\section*{Notes in the margin of the steady space-charge field}

The line annotated here gives the first-order static field $E_1$ that a weak light grating $I=I_0(1+m\,e^{iKx})$ writes in a photoconducting ferroelectric:
\begin{equation}
E_1=-m\,\frac{E_0+E_{pv}+iE_D}{1+\dfrac{E_D}{E_q}-\dfrac{i}{E_q}\left(E_0+\dfrac{N_+}{N_D}E_{pv}\right)} .
\label{main}
\end{equation}
Notes 1 to 3 build it, notes 4 to 6 read it, and note 7 applies it to BaTiO$_3$.

\paragraph{Conventions.} Physical quantities are real parts of the complex expressions, $K>0$, and $e>0$ is the elementary charge. The mobile carriers are nondegenerate electrons of density $n$, mobility $\mu$ and temperature $T$. Donors have density $N_D$, of which $N(x)$ are ionised, with mean $N_+$. Fixed negative acceptors of density $N_A$ take no part in the exchange of electrons. Light ionises donors at the rate $sI(N_D-N)$, recombination runs at the rate $\gamma nN$, and thermal ionisation is left out of the model. The static permittivity along $x$ is $\varepsilon$. Each quantity is written as a mean plus an amplitude times $e^{iKx}$:
\[
n=n_0+n_1e^{iKx},\qquad N=N_++N_1e^{iKx},\qquad E=E_0+E_1e^{iKx}.
\]
Products of amplitudes are dropped, which is the meaning of ``small $m$''.

\subsection*{Note 1, at $N_{\rm eff}$: why two densities enter as one}

\textbf{Problem.} Find the electron amplitude $n_1$ that belongs to given $m$ and $N_1$ in the steady state.

\textbf{Solution.} The current is uniform in the steady state, so ionisation and recombination balance at each point:
\begin{equation}
sI(N_D-N)=\gamma nN .
\label{balance}
\end{equation}
The means obey $sI_0(N_D-N_+)=\gamma n_0N_+$. The first-order part of \eqref{balance}, divided by this relation, is
\[
m-\frac{N_1}{N_D-N_+}=\frac{n_1}{n_0}+\frac{N_1}{N_+}.
\]
The two terms in $N_1$ combine into
\begin{equation}
\frac{n_1}{n_0}=m-\frac{N_1}{N_{\rm eff}},\qquad
N_{\rm eff}=\frac{N_+(N_D-N_+)}{N_D}.
\label{n1}
\end{equation}
An extra ionised donor acts twice: it removes a source of electrons and adds a trap. The two effects add as reciprocals, $1/N_{\rm eff}=1/(N_D-N_+)+1/N_+$. Hence $N_{\rm eff}$ is smaller than the density of full donors and smaller than the density of empty ones.

\subsection*{Note 2, at $E_q$: what becomes of the free electrons in Gauss's law}

\textbf{Problem.} Express $n_1$ through $m$ and $E_1$, first with the charge of the free electrons kept, then in the limit $n_0/N_{\rm eff}\to0$.

\textbf{Solution.} The charge density is $e(N-N_A-n)$. Its mean vanishes, so $N_+=N_A+n_0$. Its first-order part gives
\[
iK\varepsilon E_1=e(N_1-n_1).
\]
Define the saturation field and the electron fraction
\begin{equation}
E_q=\frac{eN_{\rm eff}}{\varepsilon K},\qquad \eta=\frac{n_0}{N_{\rm eff}} .
\label{eq}
\end{equation}
Division of Gauss's law by $eN_{\rm eff}$ then yields
\[
\frac{N_1}{N_{\rm eff}}=\eta\,\frac{n_1}{n_0}+\frac{iE_1}{E_q}.
\]
Insertion into \eqref{n1} gives
\begin{equation}
\frac{n_1}{n_0}=\frac{1}{1+\eta}\left(m-\frac{iE_1}{E_q}\right).
\label{n1E}
\end{equation}
For $\eta\to0$ the prefactor becomes 1 and $N_1/N_{\rm eff}=iE_1/E_q$. This limit is a premise of \eqref{main}. It concerns the density of electrons relative to $N_{\rm eff}$, not the modulation $n_1/n_0$, which stays in the calculation. In the same limit $N_+=N_A$, so the acceptors set the mean number of empty donors.

\subsection*{Note 3, at the two places of $E_{pv}$: why one carries $N_+/N_D$}

\textbf{Problem.} The current density along $x$ is the sum of drift, diffusion and a photovoltaic part that is proportional to the ionisation rate:
\begin{equation}
J=e\mu nE+\mu k_BT\,\frac{dn}{dx}+p\,sI(N_D-N),
\label{J}
\end{equation}
where $p$ is a constant of the model. Derive \eqref{main} for $\eta\to0$.

\textbf{Solution.} Diffusion has a plus sign because electrons flow down their density gradient and carry charge $-e$. Define
\begin{equation}
E_D=\frac{Kk_BT}{e},\qquad
E_{pv}=\frac{p\,sI_0(N_D-N_+)}{e\mu n_0}=\frac{p\gamma N_+}{e\mu}.
\label{fields}
\end{equation}
The second form of $E_{pv}$ follows from the balance of the means and shows that $E_{pv}$ does not depend on $I_0$ at fixed $N_+$. The mean current is $J_0=e\mu n_0(E_0+E_{pv})$. A uniform current has no part in $e^{iKx}$, so the first-order part of \eqref{J}, divided by $e\mu n_0$, must vanish:
\begin{equation}
E_1+(E_0+iE_D)\frac{n_1}{n_0}+E_{pv}\left(m-\frac{N_1}{N_D-N_+}\right)=0 .
\label{first}
\end{equation}
Drift and diffusion respond to the electron density, which feels both ionisation and trapping. The photovoltaic current responds to ionisation alone. With the result of note 2,
\[
\frac{N_1}{N_D-N_+}=\frac{N_{\rm eff}}{N_D-N_+}\,\frac{iE_1}{E_q}=\frac{N_+}{N_D}\,\frac{iE_1}{E_q}.
\]
This is the origin of the factor $N_+/N_D$. Equation \eqref{first} becomes
\[
E_1\left[1-\frac{i}{E_q}(E_0+iE_D)-\frac{i}{E_q}\frac{N_+}{N_D}E_{pv}\right]=-m(E_0+E_{pv}+iE_D).
\]
Since $-i\cdot i=1$, the diffusion term in the bracket is $+E_D/E_q$, and division by the bracket gives \eqref{main}.

\subsection*{Note 4, at the factor $i$: which part of the field is shifted}

\textbf{Problem.} Write $E_1=mF$ and find ${\rm Im}\,F$. Compare its size for diffusion alone with its size under an applied field, and with that at open electrodes when $E_{pv}\neq0$.

\textbf{Solution.} Let $D=1+E_D/E_q$ and $b=(E_0+N_+E_{pv}/N_D)/E_q$. Multiplying numerator and denominator of $F$ by $D+ib$ gives
\begin{equation}
-{\rm Im}\,F=\frac{E_DD+(E_0+E_{pv})\,b}{D^2+b^2}.
\label{imF}
\end{equation}
\emph{Diffusion alone}, $E_0=E_{pv}=0$: here $F=-iE_D/D$. For real $m$ the field is
\[
E(x)=\frac{mE_D}{1+E_D/E_q}\,\sin Kx .
\]
It points away from the bright fringe at $x=0$ when $m>0$, as it must when electrons leave the bright region and positive donors stay behind. The field is displaced by a quarter of a period from the light.

\emph{Applied field}, $E_{pv}=0$: now $b=E_0/E_q$, and \eqref{imF} can be arranged as a weighted mean,
\[
-{\rm Im}\,F=\frac{D^2\,(E_D/D)+b^2\,E_q}{D^2+b^2}.
\]
Because $E_D/D<E_q$, a field $E_0$ of either sign raises the shifted part above its diffusion value and keeps it below $E_q$. The shifted part is therefore not a measure of diffusion alone.

\emph{Open electrodes}: $J_0=0$ requires $E_0=-E_{pv}$. The second term in the numerator of \eqref{imF} vanishes while $b=-(1-N_+/N_D)E_{pv}/E_q$ does not, so the shifted part falls below $E_D/D$.

\subsection*{Note 5, at $E_D/E_q$: where the Debye wavevector hides}

\textbf{Problem.} For diffusion alone, find the $K$ at which $|F|$ is largest.

\textbf{Solution.} $E_D$ grows as $K$ and $E_q$ falls as $1/K$. Their ratio is
\begin{equation}
\frac{E_D}{E_q}=\frac{K^2}{\kappa^2},\qquad \kappa^2=\frac{e^2N_{\rm eff}}{\varepsilon k_BT},
\label{debye}
\end{equation}
where $\kappa$ is the Debye wavevector formed with $N_{\rm eff}$. Then
\begin{equation}
|F|=\frac{k_BT}{e}\,\frac{K}{1+K^2/\kappa^2},\qquad
\frac{d|F|}{dK}=\frac{k_BT}{e}\,\frac{1-K^2/\kappa^2}{(1+K^2/\kappa^2)^2}.
\label{peak}
\end{equation}
The slope changes from positive to negative at $K=\kappa$. There $E_D=E_q$, and the largest value is $|F|_{\max}=k_BT\kappa/(2e)$, half of either field.

The plot below shows $|F|$ for diffusion alone, together with $E_D$ and $E_q$, against $K/\kappa$ at fixed $T$, $N_{\rm eff}$ and $\varepsilon$. For $K\ll\kappa$ the field follows $E_D$, and for $K\gg\kappa$ it follows $E_q$. Its maximum lies below the crossing of the two lines.

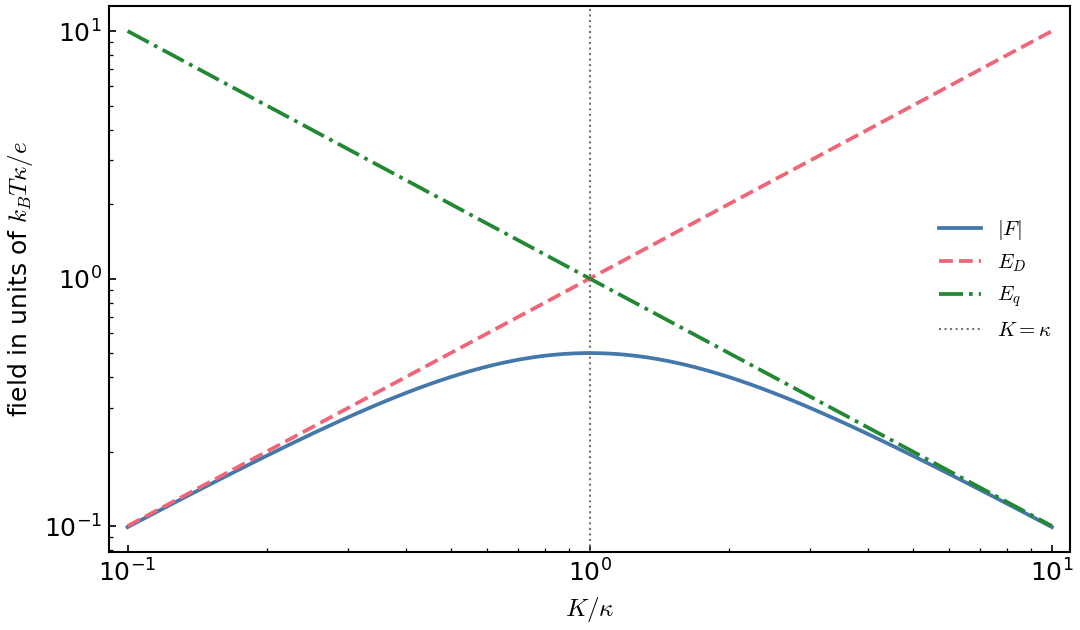

\subsection*{Note 6, at ``two-beam gain'': why the real part drops out}

\textbf{Problem.} Two beams of equal frequency meet in a transparent crystal of index $n_b$. Both are polarised along $y$ and have wavevectors $(\pm K/2,0,k\cos\theta)$, where $k=n_bk_0$, $k_0=2\pi/\lambda$ and $K=2k\sin\theta$. The static field changes the index for this polarisation by $\Delta(1/n_b^2)=rE$. Show that energy exchange depends on ${\rm Im}\,F$, and find its rate.

\textbf{Solution.} With the time factor $e^{-i\omega t}$, let $A_1$ belong to $+K/2$ and $A_2$ to $-K/2$, scaled so that $I_j=|A_j|^2$ are intensities. The interference pattern has
\[
I_0=I_1+I_2,\qquad m=\frac{2A_1A_2^*}{I_0}.
\]
A complex $m$ is allowed because $E_1=mF$ is linear in $m$, and \eqref{main} is applied at each depth $z$. To first order $\Delta(n_b^2)=-n_b^4r\,{\rm Re}(mFe^{iKx})$, with the uniform shift due to $E_0$ included in $n_b$. The part of this that turns beam 1 into beam 2 is the coefficient of $e^{-iKx}$, namely $-n_b^4r\,m^*F^*/2$. In the Helmholtz equation, keep the two matched waves and drop second derivatives of the amplitudes:
\[
2ik\cos\theta\,\frac{dA_2}{dz}=\frac{k_0^2n_b^4r}{2}\,m^*F^*A_1
\quad\Rightarrow\quad
\frac{dA_2}{dz}=-\frac{ik_0n_b^3r}{4\cos\theta}\,m^*F^*A_1 .
\]
Insert $m^*=2A_1^*A_2/I_0$ and form $dI_2/dz=2\,{\rm Re}(A_2^*\,dA_2/dz)$. Since ${\rm Re}(-iF^*)=-{\rm Im}\,F$,
\begin{equation}
\frac{dI_2}{dz}=G\,\frac{I_1I_2}{I_0},\qquad
G=-\frac{2\pi n_b^3r}{\lambda\cos\theta}\,{\rm Im}\,F .
\label{gain}
\end{equation}
The real part of $F$ makes $dA_2/dz$ an imaginary multiple of $A_2$, which turns its phase and leaves $I_2$ unchanged. The same steps for beam 1 give $dI_1/dz=-GI_1I_2/I_0$, so $I_0$ is conserved. For diffusion and $r>0$, beam 2 gains; for $r<0$, beam 1 gains.

The ratio of intensities obeys $d\ln(I_2/I_1)/dz=G$. With $q=I_1(0)/I_2(0)$, the signal after a length $L$ is amplified by
\begin{equation}
\frac{I_2(L)}{I_2(0)}=\frac{1+q}{1+q\,e^{-GL}} .
\label{amp}
\end{equation}

\subsection*{Note 7, at the peak: BaTiO$_3$ pumped by diffusion}

\textbf{Problem.} A BaTiO$_3$ crystal at 300 K is cut with its entrance face normal to $z$ and its polar axis along $x$. Two beams of vacuum wavelength 515 nm enter from air, symmetrically about $z$. The crystal is 0.5 cm long and the pump is 100000 times stronger than the signal, which is beam 2. No voltage is applied and $E_{pv}=0$. Find the Debye wavevector, the gain there, and the $K$ at which the gain itself peaks.

\textbf{Data.} Compiled values are $a=$ 3.994 and $c=$ 4.034 \AA{} for the tetragonal cell (Wikipedia) and a mean high-frequency dielectric constant of 5.75 (Jiangang He 2017). The model sets $n_b^2$ equal to the latter at the wavelength used. Assumed parameters are 20 donors per million cells, of which 2 are ionised, a relative static permittivity of 100 along $x$, and $r=$ 0.02 nm/V. Electron transport and $\eta\to0$ are also assumptions, so the results below belong to this model crystal.

\textbf{Solution.} \emph{Debye wavevector.} One cell has the volume $a^2c$, so the ionised donors have density 3.11 × 10¹⁶ cm$^{-3}$, and \eqref{n1} gives $N_{\rm eff}=$ 2.80 × 10¹⁶ cm$^{-3}$. From \eqref{debye}, $\kappa=$ 0.0140 nm$^{-1}$, which is a grating period $2\pi/\kappa$ of 449 nm. Snell's law turns $K=2k\sin\theta$ into $K=2k_0\sin\theta_{\rm air}$, so each beam must arrive at 35.0 degrees from the normal.

\emph{Gain at $K=\kappa$.} The field per unit modulation is 181 V/mm by \eqref{peak}. With $n_b=$ 2.40, equation \eqref{gain} gives $G=$ 6.27 cm$^{-1}$, and \eqref{amp} gives an amplification by a factor of 22.9. The modulation $|m|=2\sqrt{I_1I_2}/I_0$ rises along the crystal because the weaker beam gains. At the exit it is 0.030, below one tenth.

\emph{Peak of the gain.} The factor $1/\cos\theta$ in \eqref{gain} also depends on $K$:
\[
G\propto\frac{K}{(1+K^2/\kappa^2)\sqrt{1-K^2/(4k^2)}} .
\]
For $K<2k$ its slope has the sign of $K^4-2k^2K^2+2k^2\kappa^2$. For $2\kappa^2<k^2$, which holds here, the smaller root is a maximum:
\begin{equation}
K_G^2=k^2\left(1-\sqrt{1-\frac{2\kappa^2}{k^2}}\right).
\label{KG}
\end{equation}
At $K=\kappa$ the quartic equals $\kappa^4>0$, so the gain is still rising there and $K_G>\kappa$. The larger root has $K>k$. Beams from air reach at most $K=2k_0$, which is less than $k$ because $n_b>2$, so $K_G$ is the highest gain within reach.

In numbers, $K_G/\kappa=$ 1.07, and each beam arrives at 38.0 degrees. The gain exceeds its value at $\kappa$ by 0.21\,\%. The field peaks at the Debye wavevector; the gain peaks beyond it, since steeper beams travel a longer path per unit depth.